\section*{How far does a cold end reach into a hot-wall wafer stack?}

I have 200~mm wafers at double pitch in a tetraethoxysilane oxide furnace whose wall is at 970~K. The first wafer of the stack faces a colder end. I was told that, for black wafers, the deviation of $T^4$ from its wall value falls by a constant factor
\begin{equation}
m=\frac{1-\sqrt{1-F^2}}{F}
\end{equation}
from each wafer to the next, where $F$ is the view factor between neighbours. Where does this factor come from, and how many wafers end up more than 1~K below the wall temperature?

\section*{Answer}

The factor follows from one heat balance per wafer. The balance of the end wafer then fixes the amplitude, and the geometry fixes $F$.

\subsection*{Premises and conventions}

\begin{itemize}
\item The wafers are equal, coaxial, parallel discs of radius $R$, with a gap $s$ between facing surfaces. They are numbered $n=0,1,2,\dots$ from the cold end, and the stack continues without limit.
\item Each wafer has a single temperature $T_n$. Both faces are black and emit diffusely. The rim exchanges no heat.
\item The state is steady. Radiation is the sole heat exchange, the gas is transparent, and reaction heat is set to zero.
\item The furnace wall is black and has the uniform temperature $T_w$. All radiation that leaves a gap between two wafers sideways strikes this wall.
\item The outer face of wafer 0 receives the irradiation $\sigma T_e^4$ per unit area. This defines the effective end temperature $T_e$; here $T_e<T_w$.
\item The temperatures stay bounded as $n\to\infty$.
\end{itemize}

The view factor $F$ is the fraction of the radiation leaving one wafer face that strikes the facing wafer directly, with $0<F<1$.

\subsection*{Balance of an interior wafer}

Radiation leaving a face either strikes the neighbour or escapes sideways from the gap. The cylinder that encloses the stack is convex, so a straight ray that has left it cannot enter it again. An escaping ray therefore reaches the wall and no other wafer. The two fractions are $F$ and $1-F$.

Let $A$ be the area of a face. By reciprocity, $A$ times the view factor from the face to a surface equals that surface's area times its view factor to the face. The face thus receives $F\sigma T_{n\pm1}^4$ per unit area from its neighbour and $(1-F)\sigma T_w^4$ from the wall. Being black, it absorbs all of this. Equating emission and absorption for the two faces of wafer $n\ge1$, and dividing by $\sigma A$, gives
\begin{equation}
2T_n^4=F\left(T_{n-1}^4+T_{n+1}^4\right)+2(1-F)T_w^4 .
\label{eq:balance}
\end{equation}

Define $u_n=T_n^4-T_w^4$. Subtracting $2T_w^4$ from both sides of (\ref{eq:balance}) leaves
\begin{equation}
2u_n=F\left(u_{n-1}+u_{n+1}\right),\qquad n\ge1 .
\label{eq:rec}
\end{equation}
The equation is linear in $u_n$ without any linearisation in temperature.

\subsection*{The decay factor}

Insert $u_n=x^n$ with $x\neq0$ into (\ref{eq:rec}) and divide by $x^{n-1}$:
\begin{equation}
Fx^2-2x+F=0,\qquad x_\pm=\frac{1\pm\sqrt{1-F^2}}{F}.
\label{eq:quad}
\end{equation}
For $0<F<1$ the roots are real and distinct. Their sum is $2/F$ and their product is 1, so both are positive and the smaller one lies below 1. That root is
\begin{equation}
m=x_-=\frac{1-\sqrt{1-F^2}}{F},\qquad 0<m<1,
\label{eq:m}
\end{equation}
and the other is $1/m$.

Two consecutive values determine every later value in (\ref{eq:rec}). Because the roots differ, a combination of the two power solutions can match any two starting values. The general solution is therefore
\begin{equation}
u_n=C\,m^n+B\,m^{-n}.
\end{equation}
The second term grows without bound unless $B=0$. Boundedness thus gives
\begin{equation}
T_n^4-T_w^4=\left(T_0^4-T_w^4\right)m^n .
\label{eq:decay}
\end{equation}
This is the stated decay law. The end condition affects the amplitude $u_0$ but not $m$.

The number of wafers over which $u_n$ falls by a factor $e$ is $\ell=1/\ln(1/m)$. Dividing the quadratic in (\ref{eq:quad}) by $Fx$ at $x=m$ gives $m+1/m=2/F$. With $m=e^{-1/\ell}$ this becomes
\begin{equation}
\cosh\frac1\ell=\frac1F .
\label{eq:ell}
\end{equation}

\subsection*{The end wafer}

Wafer 0 has a neighbour on one side only. Its balance is
\begin{equation}
2T_0^4=T_e^4+F\,T_1^4+(1-F)T_w^4 .
\end{equation}
Subtract $2T_w^4$, write $u_e=T_e^4-T_w^4$, and use $u_1=mu_0$:
\begin{equation}
(2-Fm)\,u_0=u_e .
\end{equation}
Dividing $Fm^2-2m+F=0$ by $m$ shows that $2-Fm=F/m$. Hence
\begin{equation}
u_0=\frac mF\,u_e .
\label{eq:end}
\end{equation}
Inserting this into (\ref{eq:decay}) and solving for the temperature gives
\begin{equation}
T_n=T_w\left[1-\frac{m^{n+1}}{F}\left(1-\frac{T_e^4}{T_w^4}\right)\right]^{1/4}.
\label{eq:T}
\end{equation}

\subsection*{The view factor from the geometry}

The rims of two facing discs lie on a common sphere, centred midway between them, of radius
\begin{equation}
\rho=\sqrt{R^2+s^2/4}.
\end{equation}
Each disc cuts off an outer cap of height $c=\rho-s/2$ and area $2\pi\rho c$. A line through both discs, extended in both directions, meets both caps. Conversely, a chord from one cap to the other crosses both discs. The two pairs of surfaces therefore exchange the same set of rays. Conservation of étendue in a transparent uniform medium then makes area times view factor equal for the two pairs.

For two elements of the sphere a distance $d$ apart, the chord makes the same angle $\theta$ with both normals, and $\cos\theta=d/(2\rho)$. The diffuse exchange kernel is
\begin{equation}
\frac{\cos^2\theta}{\pi d^2}=\frac1{4\pi\rho^2},
\end{equation}
which does not depend on position. The view factor from cap to cap is thus the cap area divided by $4\pi\rho^2$, and
\begin{equation}
\pi R^2F=\frac{(2\pi\rho c)^2}{4\pi\rho^2}=\pi c^2 .
\end{equation}
With $q=s/(2R)$ this reads
\begin{equation}
F=\left(\sqrt{1+q^2}-q\right)^2 .
\label{eq:F}
\end{equation}

\subsection*{Your furnace}

Take a model stack with an assumed single pitch of 5~mm, an assumed wafer thickness of 0.7~mm and an assumed effective end temperature $T_e=$ 900~K. The pitch is measured from centre to centre, so at double pitch the gap is twice the single pitch minus one thickness:
\begin{equation}
s=2p_1-t .
\end{equation}
This gives $s=$ 9.30~mm and $q=$ 0.0465. Equations (\ref{eq:F}) and (\ref{eq:m}) then yield $F=$ 0.911 and $m=$ 0.645. By (\ref{eq:ell}), the deviation of $T^4$ falls by a factor $e$ over $\ell=$ 2.28 wafers, or 22.8 mm along the stack.

Equation (\ref{eq:T}) gives these temperatures:

\begin{center}
\begin{tabular}{ccc}
Wafer $n$ & $T_n$ (K) & $T_w-T_n$ (K)\\
\hline
0 & 922.1 & 47.9\\
1 & 939.9 & 30.1\\
2 & 950.9 & 19.1\\
5 & 965.0 & 5.0
\end{tabular}
\end{center}

For a permitted shortfall $\delta$, with $0<\delta<T_w$, the condition $T_n\ge T_w-\delta$ is equivalent to $|u_0|m^n\le T_w^4-(T_w-\delta)^4$. Taking logarithms and using (\ref{eq:end}) gives
\begin{equation}
n\ge\frac{1}{\ln(1/m)}\,
\ln\left[\frac mF\,\frac{T_w^4-T_e^4}{T_w^4-(T_w-\delta)^4}\right].
\end{equation}
For $\delta=$ 1~K the right-hand side is 8.67. The first wafer within the tolerance is therefore $n=$ 9. Since numbering starts at zero, \textbf{9 wafers at the cold end of this model stack are more than 1~K below the wall temperature}.

The single pitch $p_1$ is varied below for three effective end temperatures $T_e$, with the wafer diameter of 200~mm, the thickness of 0.7~mm, $T_w=$ 970~K and $\delta=$ 1~K held fixed. The curves show the right-hand side of the last inequality, which gives the number of wafers outside the tolerance when rounded up to a whole number. It falls as the pitch widens and rises as the end gets colder.

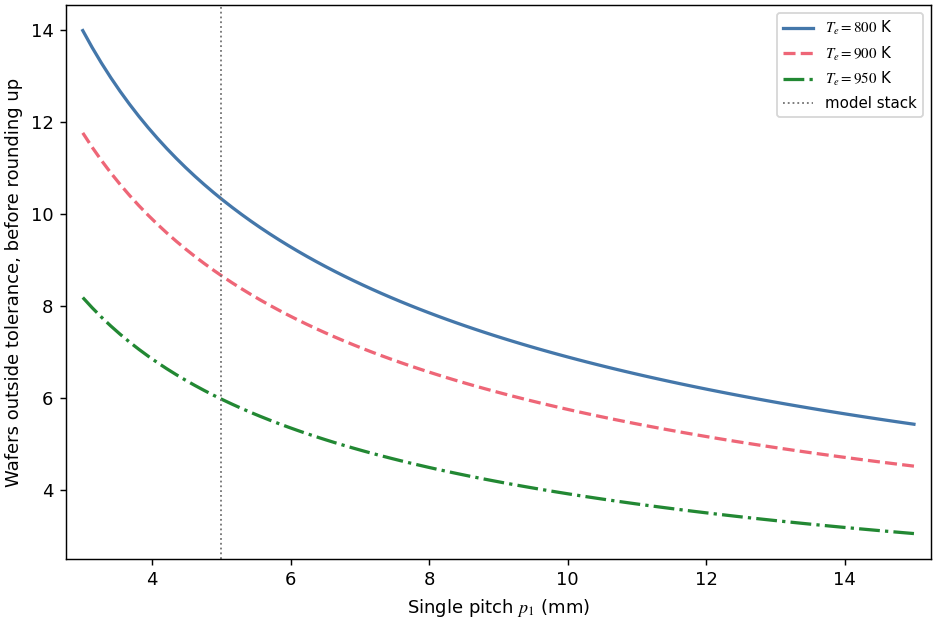

